# Choosing a method for the mobility of a two-dimensional channel

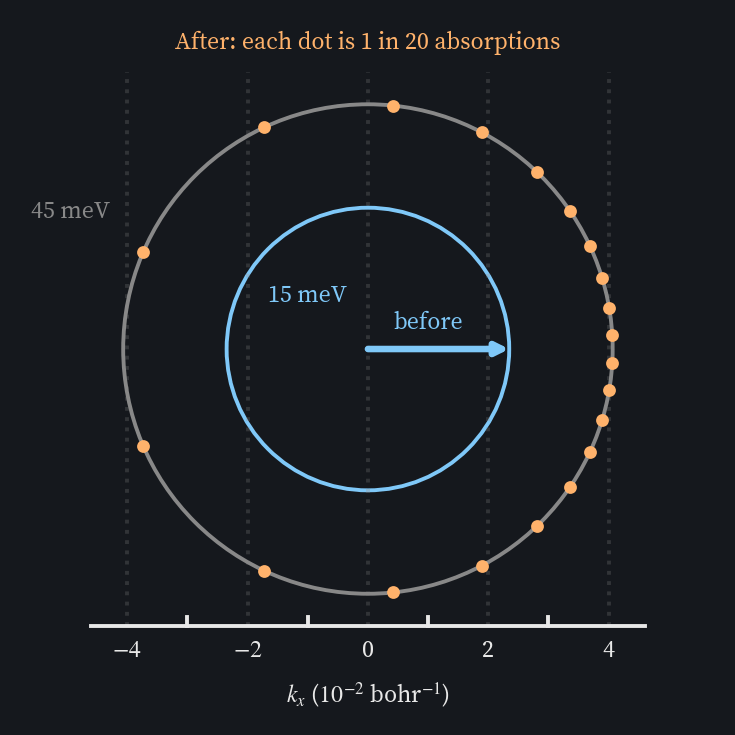

**The need.** You want the simplest method that gives the electron mobility of one particular two-dimensional channel to within 20% of the full solution of the Boltzmann equation. Three methods are available, from simplest to most complete:

- **A. Lifetime only.** Each electron counts until its first collision, then is forgotten.
- **B. Angle-weighted rates.** Each collision rate is multiplied by $1-\cos\theta$, where $\theta$ is the angle of deflection.
- **C. Full solution.** The motion after every collision is followed, with all energies coupled.

The channel is a model at 300 K with a single parabolic band, one 30 meV optical phonon, and too few electrons to screen the phonon's field or block one another.

**What the figure supplies.** An electron starts at the tip of the blue arrow, absorbs a phonon and lands on the grey circle. The straight distance from the arrow tip to an orange dot is the momentum taken from the phonon. In this polarisable sheet the coupling weakens as that momentum grows, so the dots crowd on the right.

The quantity you need isn't drawn: the average of $\cos\theta$ over all absorptions. The dots give it, because each carries equal weight.

1. Use only the upper half, with its ten dots; the lower half mirrors it.
2. Cancel the far-left dot against the one at $k_x\approx+3.7$. Cancel the next one on the left against the dot just short of $+2$; a remainder of about 0.2 survives.
3. Read $k_x$ for the six dots left over, add them and the remainder, and divide by ten.

You should get close to 1.9, in the units of the axis. Dividing by the radius of the grey circle, about 4.1, gives $\langle\cos\theta\rangle\approx0.46$.

Compare 1.9 with the length of the arrow, too. Velocity is proportional to $k$ in this band, so the average electron leaves the collision with about four fifths of its original forward velocity. Much of the direction is lost, but the gain in speed makes up for part of it.

**From angle to error.** Let $\lambda$ be the mean distance an electron eventually travels along its initial direction. Its first flight contributes $\tau v$, lifetime times speed. After the collision it has a new distance ahead of it, of which the fraction $\langle\cos\theta\rangle$ points the old way. The electron is now faster, but it can also emit a phonon, which shortens its next flight. As a first estimate, take the new distance equal to the old:

$$\lambda\approx\tau v+0.46\,\lambda\quad\Rightarrow\quad\frac{\tau v}{\lambda}\approx0.54 .$$

Method A keeps only $\tau v$, so it should fall short by about 46%, more than twice the tolerance.

This estimate uses one starting energy and one kind of collision, while the mobility averages over many. The computed mobilities for the same channel show how well it carries over:

| Method | Mobility (cm²/(V s)) | Deviation from C |
|---|---:|---:|
| A | 400 | −50% |
| B | 887 | +12% |
| C | 792 | – |

**The choice: method B.** For this channel it meets the 20% requirement with 8 percentage points to spare. It makes the same simplification as the estimate above, treating the distance ahead as unchanged by the collision, and that is where its 12% error comes from. If your tolerance were 10%, you would need method C.

**Where the margin applies.** The margin belongs to this channel at 300 K. How much the distance ahead really changes in a collision depends on the phonon energy, the temperature and how fast the coupling weakens with momentum, so another material needs its own comparison of B with C.

In this channel, keep to carrier densities of about $10^{11}$ cm⁻² or below. At higher densities, screening weakens the small-momentum collisions that crowd the dots on the right, and both the angular average and the margin must be worked out again.